\textbf{Question.} I keep reading that an electron whose spin is locked to a noncoplanar magnetic texture feels a magnetic field, with one flux quantum $h/e$ per skyrmion, and that this gives a topological Hall resistivity $|\rho_{\rm THE}|=|PR_0|(h/e)\,n_{\rm sk}$. But the exchange term contains no vector potential. Is there a model small enough to diagonalise by hand in which I can watch the flux appear, with its size and sign? And what does the formula give for a model hedgehog lattice with an assumed period of 3 nm?

\medskip
\textbf{Answer.} Take three sites, the smallest number that forms a loop and can carry noncoplanar spins. We solve this triangle for any exchange strength and read off the flux in the strong Hund limit.

\medskip
\textbf{The model}

The electron has charge $-e$, with $e>0$, and no spin--orbit coupling. The sites $j=0,1,2$ run counterclockwise in the $xy$ plane and carry fixed classical unit vectors
\begin{equation}
\mathbf n_j=(\sin\theta\cos\phi_j,\ \sin\theta\sin\phi_j,\ \cos\theta),\qquad \phi_j=\frac{2\pi j}{3},
\end{equation}
with $0\le\theta<\pi/2$. As a reference for the sign, thread a real flux $\Phi$ along $+z$ through the triangle, without Zeeman coupling, and put $\beta=e\Phi/3\hbar$. With hopping $t>0$ and Hund coupling $J>0$, the Hamiltonian acts on the spinors $\psi_j$ as
\begin{equation}
(H\psi)_j=-t\left(e^{i\beta}\psi_{j+1}+e^{-i\beta}\psi_{j-1}\right)-J\,\mathbf n_j\cdot\boldsymbol\sigma\,\psi_j .
\end{equation}
At $J=0$ the levels are those of a plain ring, $-2t\cos(k+\beta)$, with $k=0,\pm2\pi/3$.

\medskip
\textbf{The six levels}

The ansatz $\psi_j=e^{ikj}(u,\ v\,e^{i\phi_j})^{T}$ splits $H$ into three blocks acting on $(u,v)$. With $q=k+\beta+\pi/3$ they are
\begin{equation}
H_k=-t\cos q-\left(\sqrt3\,t\sin q+J\cos\theta\right)\sigma_z-J\sin\theta\,\sigma_x ,
\end{equation}
and their eigenvalues, labelled by $s=\pm1$, are
\begin{equation}\label{eq:levels}
E_s=-t\cos q-s\sqrt{J^2+2\sqrt3\,Jt\cos\theta\sin q+3t^2\sin^2q}.
\end{equation}
For $J\gg t$ the branch $s=+1$ has its spin parallel to $\mathbf n_j$, and $s=-1$ antiparallel. Expanding the root gives
\begin{equation}\label{eq:expand}
E_s=-sJ-t\left(\cos q+s\sqrt3\cos\theta\sin q\right)-s\,\frac{3t^2\sin^2\theta\sin^2q}{2J}+O(t^3/J^2).
\end{equation}
Define
\begin{equation}\label{eq:wa}
w=\tfrac12\sqrt{1+3\cos^2\theta},\qquad a=\arctan\frac{\sqrt3\,(1-\cos\theta)}{1+3\cos\theta}.
\end{equation}
The bracket in \eqref{eq:expand} equals $2w\cos(k+\beta+a)$ for $s=+1$ and $2w\cos(k+2\pi/3+\beta-a)$ for $s=-1$. After relabelling $k$ in the second case, the limit $J/t\to\infty$ reads
\begin{equation}\label{eq:ring}
E_s+sJ=-2tw\cos(k+\beta+sa).
\end{equation}
Each branch is a spinless ring with hopping $tw$ and an extra flux $3s\hbar a/e$. A real flux that cancels the extra flux for one spin doubles it for the other.

\medskip
\textbf{Comparison with the general statement}

For arbitrary directions, let $|\chi_i\rangle$ be the spinor parallel to $\mathbf n_i$. Projecting the hopping on these states gives
\begin{equation}
t_{ij}=t\langle\chi_i|\chi_j\rangle=t\cos(\theta_{ij}/2)\,e^{ia_{ij}},
\end{equation}
where $\theta_{ij}$ is the angle between $\mathbf n_i$ and $\mathbf n_j$. Since $|\chi_i\rangle\langle\chi_i|=(1+\mathbf n_i\cdot\boldsymbol\sigma)/2$, the product around a triangle is a trace of Pauli matrices:
\begin{equation}\label{eq:loop}
\frac{t_{01}t_{12}t_{20}}{t^3}=\frac{1+\mathbf n_0\cdot\mathbf n_1+\mathbf n_1\cdot\mathbf n_2+\mathbf n_2\cdot\mathbf n_0+i\,\mathbf n_0\cdot(\mathbf n_1\times\mathbf n_2)}{4}.
\end{equation}
The triple product is the scalar spin chirality. By the Van Oosterom--Strackee formula, the argument of the right side is $\Omega/2$, where $\Omega$ is the signed solid angle of the spherical triangle spanned by the spins. Reversing all three spins conjugates \eqref{eq:loop}, so the emergent flux is, modulo $h/e$,
\begin{equation}\label{eq:flux}
\Phi_s=s\,\frac{\hbar}{e}\,\frac{\Omega}{2}.
\end{equation}

In our model $|\chi_j\rangle=(\cos\frac\theta2,\ e^{i\phi_j}\sin\frac\theta2)^T$, and
\begin{equation}
\langle\chi_j|\chi_{j+1}\rangle=\cos^2\frac\theta2+e^{2\pi i/3}\sin^2\frac\theta2=w\,e^{ia}.
\end{equation}
Hence $w=\cos(\theta_{ij}/2)$ and $3a=\Omega/2$. The hopping and flux found by diagonalisation in \eqref{eq:ring} are those of the general statement.

\medskip
\textbf{Numbers for the triangle}

Choose $\cos\theta=1/3$ and $\Phi=0$. Then \eqref{eq:wa} gives $w=1/\sqrt3$ and $a=\pi/6$, so $\Omega=\pi$ and $\Phi_+=h/4e$.

At finite $J$, we assign a hopping $t'$ and a flux magnitude $\Phi'\le h/2e$ to the three $s=+1$ levels by matching them to a plain ring. If $\epsilon_k$ are the levels measured from their mean, the ring obeys
\begin{equation}
\sum_k\epsilon_k^2=6t'^2,\qquad \prod_k\epsilon_k=-2t'^3\cos\frac{e\Phi'}{\hbar}.
\end{equation}
The levels \eqref{eq:levels} then give:

\begin{center}
\begin{tabular}{c|ccc|cc}
 & \multicolumn{3}{c|}{$(E_++J)/t$} & & \\
$J/t$ & $q=\pi/3$ & $q=-\pi/3$ & $q=\pi$ & $t'/t$ & $e\Phi'/h$ \\ \hline
2 & -1.372 & -0.562 & 1 & 0.696 & 0.336 \\
10 & -1.095 & -0.105 & 1 & 0.605 & 0.265 \\
100 & -1.010 & -0.010 & 1 & 0.580 & 0.251 \\
$\infty$ & $-1$ & 0 & 1 & 0.577 & $1/4$
\end{tabular}
\end{center}

By \eqref{eq:expand}, the first two levels lie below their limits by $t^2/J$ at leading order. The geometric value of the flux is thus reached as $t/J\to0$.

The flux $e\Phi'/h$ and the hopping $t'/t$ of the ring matched to the three $s=+1$ levels are plotted against $J/t$, for $\cos\theta=1/3$ and $\Phi=0$. Both fall steadily towards their geometric values, $1/4$ and $w=1/\sqrt3$. At $J/t$ = 10 the flux is still 6.0\,\% above its limit, and at $J/t$ = 100 only 0.6\,\%.

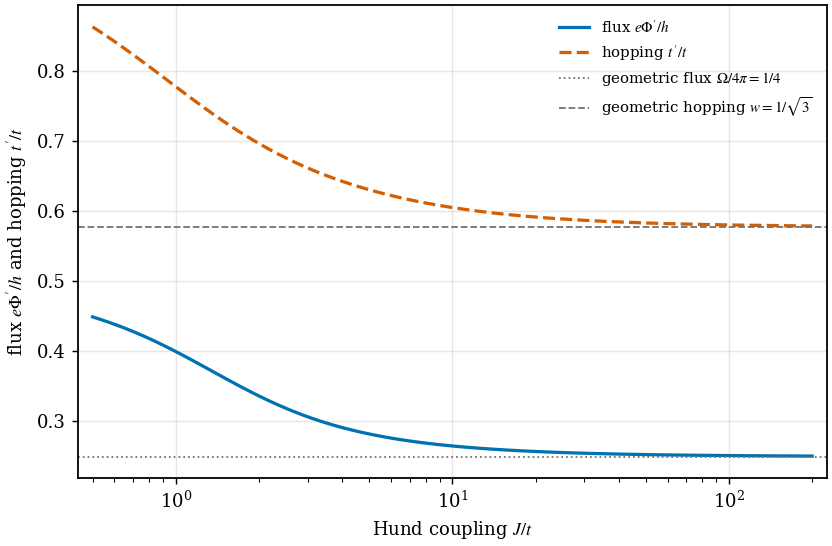

\medskip
\textbf{One quantum per skyrmion}

Add a fourth spin along $-z$ to these three. The four directions are the corners of a regular tetrahedron, whose four spherical faces cover the unit sphere once. Each face, taken with the same orientation, carries $h/4e$, and together they carry $h/e$.

For a smooth texture, apply \eqref{eq:loop} to the points $\mathbf r$, $\mathbf r+\delta\,\hat{\mathbf x}$ and $\mathbf r+\delta\,\hat{\mathbf y}$. As $\delta\to0$ the real part tends to 1, and the phase becomes $\delta^2\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)/4$. Multiplying by $\hbar/e$ and dividing by the area $\delta^2/2$ shows that spin $s$ feels the field $sb_z$, with
\begin{equation}
b_z=\frac{\hbar}{2e}\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n).
\end{equation}
The triple product is the solid angle swept per unit area. Over one cell of a periodic texture it integrates to $4\pi N$, where the integer $N$ is the skyrmion number. The flux per cell is therefore $Nh/e$, and the mean field is
\begin{equation}
\bar b=\frac he\,n_{\rm sk},
\end{equation}
where $n_{\rm sk}$ is the signed skyrmion number per unit area.

\medskip
\textbf{The Hall resistivity}

Transport needs further premises. Let the two spin species follow the texture adiabatically and conduct in parallel, without spin flips, as Drude electrons of density $\nu_s$ and mobility $\mu_s$. Let each respond to the mean field $B_s=B+s\bar b$, where $B$ is the real field along $z$. Adding the two conductivities gives
\begin{equation}\label{eq:drude}
\rho_{xx}+i\rho_{yx}=\left[\sum_s\frac{e\,\nu_s\mu_s}{1-i\mu_sB_s}\right]^{-1}.
\end{equation}
To first order in $\mu_sB_s$ this yields $\rho_{yx}=R_0(B+P\bar b)$, with
\begin{equation}
R_0=-\frac{\nu_+\mu_+^2+\nu_-\mu_-^2}{e\,(\nu_+\mu_++\nu_-\mu_-)^2},\qquad
P=\frac{\nu_+\mu_+^2-\nu_-\mu_-^2}{\nu_+\mu_+^2+\nu_-\mu_-^2}.
\end{equation}
For equal mobilities $P$ is the spin polarisation of the carrier density. The part of $\rho_{yx}$ due to the texture is
\begin{equation}\label{eq:the}
\rho_{\rm THE}=PR_0\,\frac he\,n_{\rm sk},
\end{equation}
whose magnitude is the formula in your question.

\medskip
\textbf{A model hedgehog lattice}

A hedgehog is a point around which $\mathbf n$ covers the sphere once. Apply this to the surface of a slab of one cell containing the point. The side faces cancel by periodicity, so $N$ differs by $\pm1$ between the planes above and below it.

Take a cubic cell with the assumed period $L$ of 3 nm, holding one hedgehog and one antihedgehog at an assumed separation $d$ of 1.5 nm along $z$. Let $N=1$ in the planes between them and $N=0$ elsewhere. Averaging over $z$ gives $n_{\rm sk}=d/L^3$. The planes with $N=1$ have a mean field $h/(eL^2)$ of 460 T, and the cell average $\bar b$ is 230 T.

Assume carrier densities $\nu_+$ of 30 nm$^{-3}$ and $\nu_-$ of 10 nm$^{-3}$, and a common mobility $\mu$ of 2 cm$^2$/(V\,s). Then $P$ is 0.50, $R_0$ is −1.56 × 10⁻¹⁰ m$^3$/C and $\mu\bar b$ is 0.046. For this model, \eqref{eq:the} gives a topological Hall resistivity of −1.79 × 10⁻⁸ $\Omega$\,m. At $B=0$ the unexpanded expression \eqref{eq:drude} multiplies that value by $(1+\mu^2\bar b^2)/(1+P^2\mu^2\bar b^2)$, which raises its magnitude by 0.16\,\%.